Grand potential from Kohn–Sham eigenvalues

Conventions and setting

Formulas are in Hartree atomic units (ħ = m = e = 4πε₀ = 1); energies are reported in eV. The index i runs over spin orbitals, β = 1/kT, and f_i = 1/(1 + exp[β(ε_i − μ)]). The Hartree energy is U[n] = ½∫∫ n(r)n(r′)/|r − r′|, with functional derivative v_H. The exchange-correlation free energy at temperature T is A_xc[n], with functional derivative v_xc. The Kohn–Sham orbitals are eigenfunctions of h = −½∇² + v_s, where v_s = v + v_H + v_xc and v is the external potential.

At self-consistency the grand potential is

Ω = −kT Σ_i ln(1 + exp[−β(ε_i − μ)]) − U[n] + A_xc[n] − ∫ n v_xc.   (1)

The first term is called Ω_s, the band sum. Equation (1) is derived below. First it is applied to unpolarised jellium with r_s = 3.93 and θ = kT/E_F = 0.5. Here n̄ = 3/(4πr_s³), k_F = (3π²n̄)^(1/3) and E_F = k_F²/2. This gives E_F = 3.24 eV, kT = 1.62 eV and T = 1.88 × 10⁴ K.

For exchange and correlation an assumed model functional is used, local and independent of temperature:

A_xc[n] = −C ∫ n^(4/3),   C = (3/4)(3/π)^(1/3).

Its potential in the uniform gas is the constant v_xc = −(4/3)C n̄^(1/3) = −(3n̄/π)^(1/3).

The electrostatic potentials of electrons and background cancel, so that ε_k = k²/2 + v_xc. The background density equals n̄, so the self-energy of the background equals U[n̄]. Included in Ω, it cancels the term −U in (1). What remains, per electron, is

Ω/N = Ω_s/N + C n̄^(1/3)/3 = Ω_s/N + (1/4)(3n̄/π)^(1/3).   (2)

Let y = k²/(2kT) and η = (μ − v_xc)/kT. The number of spin orbitals with kinetic energy below E is Vk³/(3π²) with k = √(2E), which equals N(E/E_F)^(3/2). With E = y kT this is N(θy)^(3/2). An interval dy therefore holds N w √y dy spin orbitals, with w = (3/2)θ^(3/2). The density condition is

1 = w ∫₀^∞ √y /(1 + e^(y−η)) dy.   (3)

Wrong attempt

The following calculation is wrong, and so is its answer.

(W1) Equation (3) is solved for η at the given θ: η = 1.49.

(W2) At zero temperature the occupied levels end at E_F. The band sum is therefore carried to a kinetic energy ε_c = 2 E_F, a margin of 2 kT above E_F, and the levels above are taken to be empty. In the scaled variable the cutoff is y_c = ε_c/kT = 4.

(W3) The band sum per electron becomes

Ω_s/N = −kT w ∫₀^(y_c) √y ln(1 + e^(η−y)) dy = −2.06 eV.

(W4) The second term of (2) is 1.06 eV, and the sum is

Ω/N = −1.00 eV   (wrong).

The symptom

At fixed v_s and T, the derivative of the band sum with respect to μ must return the electron number:

−∂Ω_s/∂μ = Σ_i f_i = N.

Applied to (W3), the same derivative gives

−(1/N) ∂Ω_s/∂μ = w ∫₀^(y_c) √y /(1 + e^(y−η)) dy = 0.9079.

The value should be 1. Of each electron put in through (3), a fraction 0.0921 is missing from the band sum. The chemical potential in (W1) belongs to the full spectrum, while the sum in (W3) belongs to a shortened one.

The faulty line

The fault is in (W2), where the levels above ε_c are declared empty. The occupation at the cutoff is

f(y_c) = 1/(1 + e^(y_c−η)) = 0.0749.

The margin was measured from E_F, but the occupation is governed by the distance from μ. In this gas μ − v_xc = 0.743 E_F, which lies below E_F.

A level with occupation f contributes kT ln(1 − f) to Ω_s, because 1 + exp[−β(ε − μ)] = 1/(1 − f). For 0 < f < 1 one has −ln(1 − f) > f. The magnitude of each dropped contribution thus exceeds kT f. These contributions have one sign, so they cannot cancel one another. They are also weighted by √y, which grows with energy.

The mended derivation

Step 1: the functional. Mermin's theorem states that, at given T, μ and v, the equilibrium density minimises

Ω[n] = A_s[n] + U[n] + A_xc[n] + ∫ n(v − μ),   (4)

where A_s[n] = T_s[n] − T S_s[n] is the free energy of non-interacting electrons with density n. It is assumed that the equilibrium density is also the equilibrium density of non-interacting electrons in some potential, and that the functional derivatives exist. Stationarity of (4) then reads

δA_s/δn + v + v_H + v_xc = μ.

This is the condition for non-interacting electrons in v_s = v + v_H + v_xc at the same T and μ.

Step 2: the band sum. For these non-interacting electrons

Ω_s = A_s[n] + ∫ n(v_s − μ).   (5)

Level by level, the right side is

f(ε − μ) + kT[f ln f + (1 − f) ln(1 − f)].

Insert ln f = ln(1 − f) − β(ε − μ). The terms in ε − μ cancel and kT ln(1 − f) remains, so that

Ω_s = −kT Σ_i ln(1 + exp[−β(ε_i − μ)]).

The sum runs over the complete spectrum of h. No step permits an upper limit.

Step 3: double counting. Solve (5) for A_s[n] and insert it in (4):

Ω = Ω_s − ∫ n(v_H + v_xc) + U[n] + A_xc[n].

Since ∫ n v_H = 2U[n], this is equation (1).

Step 4: a trial input density. Let v_s be built from a trial density n_in, and let n_out be the density of the resulting orbitals with their occupations f_i. Evaluate the right side of (1) with the eigenvalues of this v_s and with n = n_in in the other terms. Call the value W[n_in]. The external potential, T and μ are held fixed.

The band sum can be written Ω_s = −kT Tr ln(1 + exp[−β(h − μ)]). Its first variation is the trace of the Fermi operator times δh, which is ∫ n_out δv_s. The variation of v_s is δv_H + δv_xc. Collecting terms,

δW = ∫ n_out(δv_H + δv_xc) − ∫ v_H δn_in + ∫ v_xc δn_in − ∫ v_xc δn_in − ∫ n_in δv_xc.

By the symmetry of the Coulomb kernel, ∫ v_H δn_in = ∫ n_in δv_H. Hence

δW = ∫ (n_out − n_in)(δv_H + δv_xc).   (6)

At self-consistency n_out = n_in, and the first variation vanishes.

To find the second-order term, put n_in = n + λδn, where n is the self-consistent density and λ runs from 0 to 1. Let K be the kernel δ(v_H + v_xc)/δn and χ_s the static density response of the non-interacting electrons, both taken at n. To first order in λ, n_out − n_in = λ(χ_s K − 1)δn. Integration of (6) over λ gives

W[n_in] − Ω = ½ ∫ δn K(χ_s K − 1)δn + O(δn³),   (7)

where products of kernels imply integration over the intermediate points. The error begins at second order in the density deviation, provided that the functionals have this expansion.

Step 5: jellium with the full sum. The integral in the band sum extends to infinity:

Ω_s/N = −kT w ∫₀^∞ √y ln(1 + e^(η−y)) dy = −2.21 eV.   (8)

With the second term of (2), 1.06 eV, the result of the model is

Ω/N = −1.15 eV.

An independent route uses Ω = A − μN. The kinetic energy and the entropy term of the non-interacting gas are integrated separately, A_xc/N = −C n̄^(1/3) is added, and μ = ηkT + v_xc is subtracted. This gives −1.15 eV per electron, in agreement with the band-sum route.

The size of the error

Subtracting (8) from (W3) leaves the omitted tail:

Δ = kT w ∫_(y_c)^∞ √y ln(1 + e^(η−y)) dy = 0.152 eV per electron.   (9)

The sign is positive: the truncated grand potential lies too high, because every omitted term is negative. The error is 6.89 percent of the magnitude of the band sum and 13.2 percent of the magnitude of Ω. The second percentage is larger because the positive double-counting term in (2) offsets part of the band sum. The model functional affects this percentage but not Δ, since the term C n̄^(1/3)/3 is the same in both calculations.

A bound on the tail fixes a safe cutoff. From ln(1 + x) < x for x > 0,

Δ < kT w e^η [√y_c e^(−y_c) + (√π/2) erfc(√y_c)].   (10)

The bracket is the integral of √y e^(−y) from y_c to infinity. For a tolerance of 1 meV per electron, the right side of (10) equals the tolerance at y_c = 9.41, which is a kinetic energy of 4.71 E_F. The effect of the cutoff in the present gas is as follows.

ε_c = 2 E_F: f = 0.0749, Δ = 152 meV per electron.
ε_c = 3 E_F: f = 0.0108, Δ = 24.8 meV per electron.
ε_c = 4 E_F: f = 0.00148, Δ = 3.82 meV per electron.

The cutoff ε_c is varied in the plot of the omitted tail Δ and its bound (10), with r_s = 3.93 and θ = 0.5 held fixed. The bound lies above the tail and approaches it as the cutoff rises. It meets the tolerance of 1 meV per electron at ε_c = 4.71 E_F, where the tail itself is already slightly smaller.

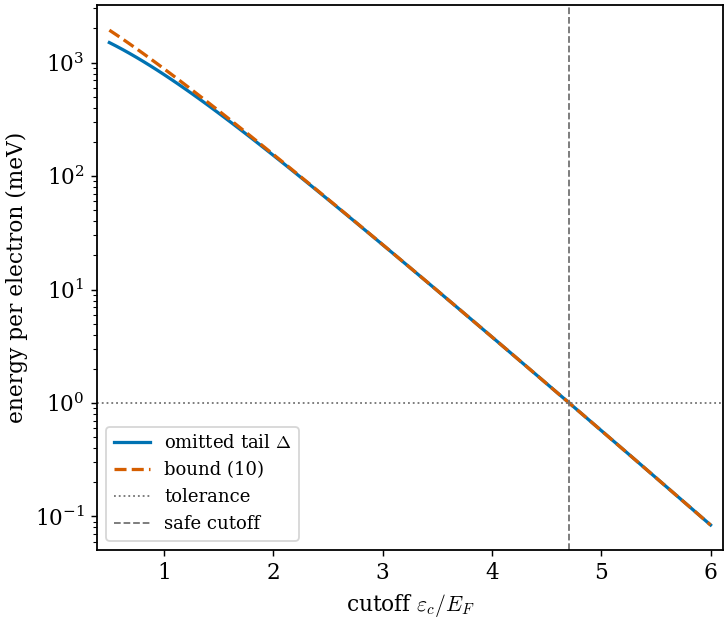

Refitting μ does not repair the sum

Suppose that μ is adjusted until the truncated occupations add up to N. At the cutoff of the wrong attempt this requires η = 1.67 in place of 1.49. The electron count is then correct by construction, and the symptom disappears.

The error does not. The truncated band sum now differs from (8) by −0.129 eV per electron, with its sign reversed. The free energy Ω_s + μN of the Kohn–Sham electrons is in error by 0.166 eV per electron.

The sign of the free-energy error follows from a Legendre transform. At fixed v_s and T, let Ω_c(μ) be the truncated band sum. It exceeds Ω_s(μ) at every μ, since the omitted terms are negative. It is also concave in μ, because its second derivative is −β Σ f_i(1 − f_i) over the retained levels. The refitted μ therefore maximises Ω_c(μ) + μN. This maximum is at least the value at the correct chemical potential μ₀, and

Ω_c(μ₀) + μ₀N > Ω_s(μ₀) + μ₀N.

The truncated free energy is too high even when the electron count is right. After a refit, the cutoff must be tested by raising it, or by the tail bound (10), and not by the count.

Stationarity does not protect against truncation

The error (7) vanishes when n_in is self-consistent. The error (9) was found at the self-consistent density itself, so it is of order zero in δn.

The two can be compared in the same gas. Take the trial density n_in = n̄[1 + a cos(q·r)] with a = 0.1 and |q| = k_F. The deviation integrates to zero over a period, so the system stays neutral. For one Fourier component, the kernel of the model functional is

K = 4π/q² − (3n̄/π)^(1/3)/(3n̄).

The response is the static Lindhard function at temperature T,

χ_s(q) = −(1/(π²q)) ∫₀^∞ k f_k ln|(2k + q)/(2k − q)| dk.

The average of cos² is ½, so (7) gives, to second order,

(W − Ω)/N = (a²n̄/4) K(χ_s K − 1) = −0.0248 eV.   (11)

Here K is positive and χ_s is negative, which makes the error negative. Its magnitude is smaller than the truncation error Δ = 0.152 eV. Halving a divides (11) by four and leaves (9), evaluated at the self-consistent density, unchanged. Improving the input density thus removes the error of the trial density, while the truncation error is removed by extending the band sum.